\section*{The harmonic transition-state prefactor: a two-mode model of NH$_3$ splitting on Si(100)}

\subsection*{Problem}

An ammonia molecule adsorbed on Si(100) splits into adsorbed NH$_2$ and H at $T=400$ K. Represent the reaction by a model with two degrees of freedom. A rigid NH$_2$ group of mass $m_A=m_{\mathrm N}+2m_{\mathrm H}$ and one hydrogen atom move along a line over a rigid substrate, with $m_{\mathrm N}=14.007$ amu and $m_{\mathrm H}=1.008$ amu. Let $x$ be the extension of the breaking N--H bond and $y$ the displacement of the centre of mass, both measured from the equilibrium of the intact adsorbate. With the total mass $M=m_A+m_{\mathrm H}$ and the reduced mass $\mu=m_Am_{\mathrm H}/M$, the Hamiltonian is
\begin{equation}
H=\frac{p_x^2}{2\mu}+\frac{p_y^2}{2M}+V(x,y),\qquad
V(x,y)=U(x)+\frac{\kappa_0\,y^2}{2w(x)^2}.
\label{eq:H}
\end{equation}
The profile $U$ consists of a parabolic well and an inverted parabolic cap, and the function $w$ lets the bond to the surface stiffen as the N--H bond stretches:
\begin{equation}
\begin{array}{lll}
U=\tfrac12 f x^2, & w=1, & x\le x_1,\\[4pt]
U=E-\tfrac12 g\,(x-d)^2,\quad & w=r+(1-r)\,(x-d)^2/L^2,\quad & x\ge x_1.
\end{array}
\label{eq:U}
\end{equation}
Here $f$, $g$, $\kappa_0$ and $d$ are positive, $L=d-x_1$ and $0<r\le1$. Both $U$ and its slope are continuous at $x_1$. States with $x<d$ are the reactant, NH$_3$; states with $x>d$ are the product, NH$_2$ and H. The barrier $E$ is a difference of potential energies and contains no zero-point energy.

Frequencies are ordinary frequencies, $\nu=\omega/2\pi$. The rate constant is $k$, Planck's constant is $h$, and $\beta=1/k_BT$. The following parameters are assumed: the barrier $E=0.9$ eV; the frequencies $\nu_1=100$ THz of the N--H stretch and $\nu_2=12$ THz of the vibration against the surface, both at the minimum; the real frequency $\nu^\ddagger=18$ THz at the saddle; and the magnitude $\nu_b=50$ THz of the imaginary frequency there. All numerical results are therefore those of the model, not measured properties of Si(100).

Use three premises.
\begin{enumerate}
\item The nuclei move classically on the single potential surface $V$.
\item The substrate holds the reactant states in canonical equilibrium at $T$, and no molecule arrives from the product side.
\item The rate constant is the forward flux through the dividing line $x=d$, divided by the reactant population.
\end{enumerate}

(a) Find the stationary points and their frequencies. (b) Show that a trajectory which crosses $x=d$ forwards does not return. (c) Calculate the forward flux. (d) Calculate the reactant population and the harmonic rate constant. (e) Find the rate constant of the full potential in closed form and bound its deviation from the harmonic one. (f) Evaluate the results, including the effect of replacing the transferred H by D. (g) Derive the formula for $N$ modes and compare. (h) Determine what becomes of $h$ when the stable modes are quantised.

\subsection*{Solution}

\subsubsection*{(a) Stationary points and frequencies}

Continuity of the slope at $x_1$ requires $fx_1=gL$, and continuity of the value requires $E=\tfrac12fx_1^2+\tfrac12gL^2$. Together with $x_1+L=d$ these give
\begin{equation}
x_1=\frac{g\,d}{f+g},\qquad L=\frac{f\,d}{f+g},\qquad E=\frac{fg\,d^2}{2(f+g)}.
\label{eq:join}
\end{equation}
The derivative $\partial V/\partial y=\kappa_0y/w^2$ vanishes on the line $y=0$ and nowhere else. On that line $\partial V/\partial x=U'(x)$, which vanishes at $x=0$ and at $x=d$. There are thus two stationary points, $(0,0)$ with $V=0$ and $(d,0)$ with $V=E$. The mixed second derivative is proportional to $y$ and vanishes at both. Since $w(0)=1$ and $w(d)=r$, the Hessians are
\begin{equation}
K=\begin{pmatrix}f&0\\0&\kappa_0\end{pmatrix},\qquad
K^\ddagger=\begin{pmatrix}-g&0\\0&\kappa_0/r^2\end{pmatrix}.
\label{eq:hess}
\end{equation}
The first point is a minimum. The second has one direction of negative curvature and is a first-order saddle. The kinetic energy is diagonal in the same coordinates, so $x$ and $y$ are the normal modes at both points, with
\begin{equation}
\nu_1=\frac1{2\pi}\sqrt{\frac f\mu},\quad
\nu_2=\frac1{2\pi}\sqrt{\frac{\kappa_0}M},\quad
\nu^\ddagger=\frac{\nu_2}{r},\quad
\nu_b=\frac1{2\pi}\sqrt{\frac g\mu}.
\label{eq:freq}
\end{equation}
The minimum has two real frequencies. The saddle has one real frequency and the imaginary frequency $i\nu_b$.

The masses are $\mu=0.948$ amu and $M=17.03$ amu. Inverting Eq.~\eqref{eq:freq} gives $f=622$ N/m, $g=155$ N/m, $\kappa_0=161$ N/m and $r=0.667$. Equation~\eqref{eq:join} then places the joint at $x_1=0.0963$ \AA\ and the saddle at $d=0.482$ \AA.

\subsubsection*{(b) Absence of recrossing}

For $x>x_1$ Hamilton's equations give
\begin{equation}
\mu\ddot x=-\frac{\partial V}{\partial x}
=(x-d)\left[g+\frac{2\kappa_0(1-r)\,y^2}{L^2w^3}\right].
\label{eq:force}
\end{equation}
Because $0<r\le1$, the function $w$ is positive and the bracket is positive for every $y$. The force therefore points towards larger $x$ throughout $x>d$. A trajectory that passes $x=d$ with $\dot x>0$ keeps a positive velocity and cannot return. Each forward crossing counted in premise 3 is one completed reaction of the model.

\subsubsection*{(c) The forward flux}

Count states with the measure $dx\,dp_x\,dy\,dp_y/h^2$, one factor $1/h$ for each degree of freedom. Two integrals are needed. For a stable harmonic mode with coordinate $q$, mass $m$ and frequency $\nu$, the product of two Gaussian integrals is
\begin{equation}
\frac1h\int dp\,e^{-\beta p^2/2m}\int dq\,e^{-\beta m(2\pi\nu)^2q^2/2}
=\frac1h\sqrt{\frac{2\pi m}{\beta}}\sqrt{\frac{2\pi}{\beta m(2\pi\nu)^2}}
=\frac{k_BT}{h\nu}.
\label{eq:mode}
\end{equation}
For the crossing coordinate, the position is fixed at $d$, and each state with $p_x>0$ is weighted by its velocity:
\begin{equation}
\frac1h\int_0^\infty dp_x\,\frac{p_x}{\mu}\,e^{-\beta p_x^2/2\mu}=\frac{k_BT}{h}.
\label{eq:cross}
\end{equation}
The unnormalised forward flux is
\begin{equation}
\Phi=\frac1{h^2}\int_0^\infty dp_x\,\frac{p_x}{\mu}\int dy\,dp_y\;e^{-\beta H}\Big|_{x=d}.
\label{eq:fluxdef}
\end{equation}
On the dividing line the potential is $E+\kappa_0y^2/2r^2$, which is the barrier plus a harmonic oscillator of frequency $\nu^\ddagger$. The integral factorises into Eq.~\eqref{eq:cross}, Eq.~\eqref{eq:mode} and a Boltzmann factor:
\begin{equation}
\Phi=\frac{k_BT}{h}\,\frac{k_BT}{h\nu^\ddagger}\,e^{-\beta E}.
\label{eq:flux}
\end{equation}
No expansion of $V$ was made. The frequency $\nu_b$ is absent because $x$ is held at $d$ and is not integrated over.

\subsubsection*{(d) The reactant population and the harmonic rate}

With the same measure, the reactant population is the partition function
\begin{equation}
Z=\frac1{h^2}\int_{-\infty}^{d}dx\int dp_x\,dy\,dp_y\;e^{-\beta H}.
\label{eq:Zdef}
\end{equation}
At fixed $x$ the potential is harmonic in $y$ with frequency $\nu_2/w(x)$, so by Eq.~\eqref{eq:mode} the integrals over $y$ and $p_y$ give $w(x)\,k_BT/h\nu_2$. The integral over $p_x$ gives $\sqrt{2\pi\mu/\beta}/h$, which equals $(k_BT/h\nu_1)\sqrt{\beta f/2\pi}$ by Eq.~\eqref{eq:freq}. Hence
\begin{equation}
Z=\frac{k_BT}{h\nu_1}\,\frac{k_BT}{h\nu_2}\;C,\qquad
C=\sqrt{\frac{\beta f}{2\pi}}\int_{-\infty}^{d}w(x)\,e^{-\beta U(x)}\,dx.
\label{eq:Z}
\end{equation}
The pure number $C$ contains neither $h$ nor a mass. In the ratio $k=\Phi/Z$, numerator and denominator each carry $(k_BT/h)^2$, and this factor cancels:
\begin{equation}
k=\frac1C\,\frac{\nu_1\nu_2}{\nu^\ddagger}\,e^{-\beta E}.
\label{eq:k}
\end{equation}
The harmonic approximation replaces the reactant potential by its quadratic form at the minimum, extended over the whole plane. This means $U=\tfrac12fx^2$ and $w=1$ for all $x$, with the upper limit in Eq.~\eqref{eq:Z} moved to infinity. The integral is then a normalised Gaussian, $C=1$, and
\begin{equation}
\boxed{\,k_{\mathrm h}=A\,e^{-\beta E},\qquad A=\frac{\nu_1\nu_2}{\nu^\ddagger}=r\,\nu_1\,}
\label{eq:kh}
\end{equation}
The prefactor $A$ is independent of both $h$ and $T$. It follows that the Arrhenius energy $-d\ln k_{\mathrm h}/d\beta$ equals $E$.

The two factors of $A$ have separate origins. The factor $\nu_1$ is the frequency of the bond that breaks. The root-mean-square value of $y$ at fixed $x$ is $w(x)\sqrt{k_BT/\kappa_0}$, so the factor $r$ is the thermal width of the passage at the saddle divided by the thermal width of the well. A bond to the surface that stiffens on the way to the saddle narrows the passage and lowers the rate in that proportion.

\subsubsection*{(e) Closed form for the full potential}

Introduce the energy rises along the well and along the cap, in units of $k_BT$. By Eqs.~\eqref{eq:join} and \eqref{eq:freq} they are
\begin{equation}
a=\tfrac12\beta fx_1^2=\frac{\beta E\,\nu_b^2}{\nu_1^2+\nu_b^2},\qquad
b=\tfrac12\beta gL^2=\frac{\beta E\,\nu_1^2}{\nu_1^2+\nu_b^2},
\label{eq:ab}
\end{equation}
so that $a+b=\beta E$ and $b/a=f/g$. Split the integral for $C$ at $x_1$. The part $x<x_1$ is a Gaussian with its upper tail removed and contributes $1-\tfrac12\operatorname{erfc}\sqrt a$.

In the part $x_1<x<d$ substitute $s=(d-x)/L$. Then $\beta U=a+b-bs^2$ and $w=r+(1-r)s^2$, while the factor in front becomes $L\sqrt{\beta f/2\pi}=b/\sqrt{\pi a}$. This part contributes
\begin{equation}
C_{\mathrm{cap}}=\frac{b\,e^{-a-b}}{\sqrt{\pi a}}\int_0^1\left[r+(1-r)s^2\right]e^{bs^2}\,ds.
\label{eq:cap}
\end{equation}
Termwise integration of the exponential series identifies the first integral below as a confluent hypergeometric function, and an integration by parts gives the second:
\begin{equation}
J=\int_0^1e^{bs^2}ds={}_1F_1\!\left(\tfrac12;\tfrac32;b\right),\qquad
\int_0^1s^2e^{bs^2}ds=\frac{e^b-J}{2b}.
\label{eq:J}
\end{equation}
Therefore
\begin{equation}
C=1-\tfrac12\operatorname{erfc}\sqrt a
+\frac{b\,e^{-a-b}}{\sqrt{\pi a}}\left[rJ+(1-r)\,\frac{e^b-J}{2b}\right].
\label{eq:C}
\end{equation}
Equations~\eqref{eq:k} and \eqref{eq:C} give the rate constant of the model at any temperature under premises 1 to 3.

To bound $C-1$, treat its two terms separately. In the tail integral $t\ge\sqrt a$, so
\begin{equation}
\tfrac12\operatorname{erfc}\sqrt a
<\frac1{\sqrt\pi}\int_{\sqrt a}^\infty\frac{t}{\sqrt a}\,e^{-t^2}dt
=\frac{e^{-a}}{2\sqrt{\pi a}}.
\label{eq:tail}
\end{equation}
In Eq.~\eqref{eq:cap} the bracket is at most 1 and $s^2\le s$, so the integral is less than $e^b/b$, and $C_{\mathrm{cap}}<e^{-a}/\sqrt{\pi a}$. Thus $C-1$ is the difference of two positive numbers that both lie below $e^{-a}/\sqrt{\pi a}$, and
\begin{equation}
\left|\frac{k_{\mathrm h}}{k}-1\right|=|C-1|<B,\qquad B=\frac{e^{-a}}{\sqrt{\pi a}}.
\label{eq:bound}
\end{equation}
At fixed potential, $a$ grows in proportion to $1/T$. The rate constant of the full model therefore approaches Eq.~\eqref{eq:kh} with a relative deviation that vanishes exponentially as $\beta E\to\infty$. At given $E$, $\nu_1$, $\nu_2$ and $\nu^\ddagger$, the whole dependence of $k$ on $\nu_b$ is contained in this deviation.

\subsubsection*{(f) Numbers}

At $T=400$ K the thermal energy is $k_BT=34.5$ meV, so $\beta E=26.11$ and $e^{-\beta E}=4.58 \times 10^{-12}$. Equation~\eqref{eq:kh} gives
\begin{equation}
A=6.67 \times 10^{13}\ \mathrm{s^{-1}},\qquad k_{\mathrm h}=305\ \mathrm{s^{-1}}.
\label{eq:num}
\end{equation}
For the full potential, $a=5.22$ and $b=20.9$. The missing Gaussian tail is $6.15 \times 10^{-4}$ and the cap contributes $6.72 \times 10^{-4}$, which leaves $C=1.000057$. The coverage $\theta$ of independent intact molecules obeys $d\theta/dt=-k\theta$, so its half-life is $\ln2/k=2.27$ ms.

The table repeats the calculation at two further temperatures. Its last row uses a second assumed value of $\nu_b$, with $E$ and the three real frequencies unchanged.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\nu_b$ (THz) & $a$ & $k_{\mathrm h}$ (s$^{-1}$) & $C-1$ & $B$\\
\hline
$300$ & $50$ & $6.96$ & $0.0506$ & $6.8 \times 10^{-6}$ & $2.0 \times 10^{-4}$\\
$400$ & $50$ & $5.22$ & $305$ & $5.7 \times 10^{-5}$ & $0.0013$\\
$600$ & $50$ & $3.48$ & $1.84 \times 10^{6}$ & $5.6 \times 10^{-4}$ & $0.0093$\\
$400$ & $100$ & $13.1$ & $305$ & $8.4 \times 10^{-9}$ & $3.3 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}

In each row the deviation obeys Eq.~\eqref{eq:bound} and is smaller than one part in a thousand.

The temperature runs from 250 to 900 K in the figure, which shows the deviation $k_{\mathrm h}/k-1=C-1$ and its bound $B$ for $\nu_b=50$ and $100$ THz, with $E=0.9$ eV and the three real frequencies held fixed. Over this range the deviation is positive, so the harmonic formula slightly overestimates the rate, and it stays below $B$. Both fall steeply on cooling and are smaller for the larger $\nu_b$, because either change increases $a$, the energy rise along the parabolic well in units of $k_BT$.

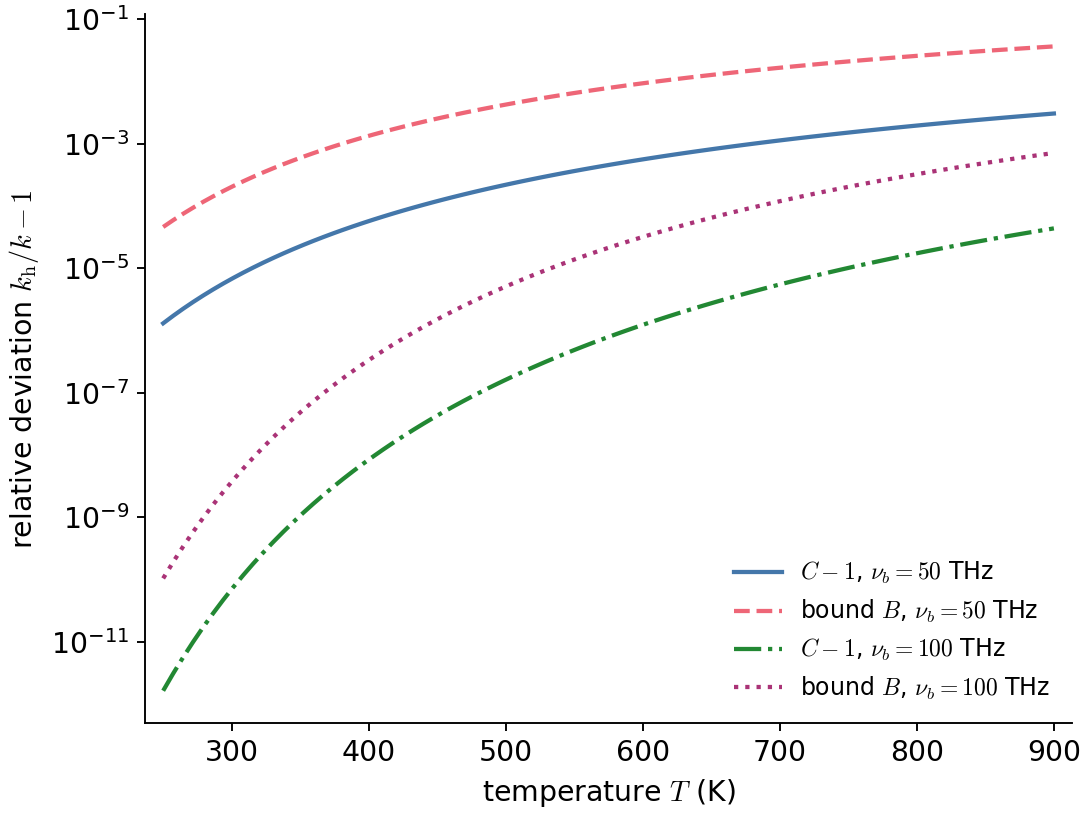

Now replace the transferred H by D, with $m_{\mathrm D}=2.014$ amu, leaving the NH$_2$ group and the potential unchanged. The total mass cancels from the ratio $\nu_2/\nu^\ddagger=r$, and $E$ and $C$ contain no mass. The remaining factor $\nu_1$ is proportional to $\mu^{-1/2}$. With $\mu_{\mathrm D}=m_Am_{\mathrm D}/(m_A+m_{\mathrm D})=1.79$ amu, the classical isotope effect of the model is
\begin{equation}
\frac{k(\mathrm H)}{k(\mathrm D)}=\sqrt{\frac{\mu_{\mathrm D}}{\mu}}=1.37,
\label{eq:kie}
\end{equation}
independent of temperature.

\subsubsection*{(g) The general statement}

Take $N$ classical coordinates with a constant, positive definite mass matrix $\mathbf M$, and keep premises 1 and 2. Let the Hessian $K$ at the minimum be positive definite. Let the Hessian $K^\ddagger$ at the saddle, which lies higher by $E$, have one negative and $N-1$ positive eigenvalues. Replace the potential near each point by its quadratic form.

At the minimum, the eigenvalues of $\mathbf M^{-1/2}K\mathbf M^{-1/2}$ are $(2\pi\nu_i)^2$. The change to mass-weighted normal coordinates and their momenta is canonical, so it preserves the phase-space measure. The Hamiltonian becomes a sum of $N$ oscillators, and Eq.~\eqref{eq:mode} gives
\begin{equation}
Z=\prod_{i=1}^{N}\frac{k_BT}{h\nu_i}.
\label{eq:ZN}
\end{equation}
At the saddle the same construction, with its own normal coordinates $Q$ and momenta $P$, gives
\begin{equation}
H=E+\tfrac12\left[P_b^2-(2\pi\nu_b)^2Q_b^2\right]
+\sum_{j=1}^{N-1}\tfrac12\left[P_j^2+(2\pi\nu_j^\ddagger)^2Q_j^2\right].
\label{eq:HN}
\end{equation}
In premise 3 take $Q_b=0$ as the dividing surface, with the product on the side $Q_b>0$. The equation of motion $\ddot Q_b=(2\pi\nu_b)^2Q_b$ takes the place of Eq.~\eqref{eq:force} and excludes recrossing within the quadratic form. The unstable mode contributes Eq.~\eqref{eq:cross} to the flux, and each stable mode contributes Eq.~\eqref{eq:mode}:
\begin{equation}
\Phi=\frac{k_BT}{h}\,Z^\ddagger e^{-\beta E},\qquad
Z^\ddagger=\prod_{j=1}^{N-1}\frac{k_BT}{h\nu_j^\ddagger}.
\label{eq:PhiN}
\end{equation}
Both $\Phi$ and $Z$ carry $N$ factors of $k_BT/h$. The harmonic rate constant for passage over this one saddle is therefore
\begin{equation}
\boxed{\,k_{\mathrm h}=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu_j^\ddagger}\;e^{-E/k_BT}\,}
\label{eq:general}
\end{equation}
with no Planck constant in the prefactor. There is one more frequency above the line than below it, so the prefactor has the dimension of a rate.

For $N=2$, Eq.~\eqref{eq:general} is Eq.~\eqref{eq:kh}. For $N=1$ the product in the denominator is empty and the prefactor is $\nu_1$. Two modes are thus the fewest for which a saddle frequency enters. A further mode with the same frequency at the minimum and at the saddle cancels from Eq.~\eqref{eq:general}, so adding any number of such modes leaves the harmonic result of the model unchanged.

A second form follows because a determinant is the product of the eigenvalues. At the minimum $\prod_i(2\pi\nu_i)^2=\det K/\det\mathbf M$, and at the saddle $(2\pi\nu_b)^2\prod_j(2\pi\nu_j^\ddagger)^2=|\det K^\ddagger|/\det\mathbf M$. Dividing the two and taking the square root gives
\begin{equation}
A=\nu_b\sqrt{\frac{\det K}{|\det K^\ddagger|}}.
\label{eq:det}
\end{equation}
With the Hessians of Eq.~\eqref{eq:hess} this is $\nu_b\,r\sqrt{f/g}=r\nu_1$, in agreement with Eq.~\eqref{eq:kh}. The curvature $g$ cancels between $\nu_b$ and the determinant.

Equation~\eqref{eq:PhiN} also shows that $A=(k_BT/h)\,Z^\ddagger/Z$. For the model at 400 K the two factors are $k_BT/h=8.33$ THz and $Z^\ddagger/Z=8.00$, and their product is $66.7$ THz. The ratio $Z^\ddagger/Z$ is proportional to $h/k_BT$ because the saddle has one stable mode fewer than the minimum. This is what removes the $h$ of the first factor.

\subsubsection*{(h) Quantised stable modes}

Keep the harmonic potentials and the classical crossing factor of Eq.~\eqref{eq:cross}, but give each stable mode the levels $(n+\tfrac12)h\nu$ with $n=0,1,2,\dots$ With $u=\beta h\nu$, the geometric series replaces Eq.~\eqref{eq:mode} by
\begin{equation}
\sum_{n=0}^\infty e^{-(n+1/2)u}=\frac1{2\sinh(u/2)}=\frac{k_BT}{h\nu}\,\frac1{S(u)},\qquad
S(u)=\frac{\sinh(u/2)}{u/2}.
\label{eq:S}
\end{equation}
Each classical factor is divided by its own $S$, so the rate constant of the two-mode model becomes $\Gamma k_{\mathrm h}$. Since $S(u)=1+u^2/24+O(u^4)$,
\begin{equation}
\Gamma=\frac{S(u_1)\,S(u_2)}{S(u^\ddagger)}
=1+\frac{h^2\left(\nu_1^2+\nu_2^2-\nu^{\ddagger2}\right)}{24\,(k_BT)^2}+O(h^4).
\label{eq:Gamma}
\end{equation}
Planck's constant reappears at second order, and Eq.~\eqref{eq:kh} is recovered in the limit in which every $u$ tends to zero.

For the assumed frequencies at 400 K, $u_1=12.0$, $u_2=1.44$ and $u^\ddagger=2.16$. All three exceed 1, so we evaluate the closed form in Eq.~\eqref{eq:Gamma}. It gives $S(u_1)=33.6$, $S(u_2)=1.09$ and $S(u^\ddagger)=1.21$, hence $\Gamma=30.3$. In this model, quantising the stable modes raises the rate more than tenfold, whereas the harmonic approximation changes the classical rate by less than one part in a thousand. The absence of $h$ from Eqs.~\eqref{eq:kh} and \eqref{eq:general} is a consequence of premise 1, that the modes are classical.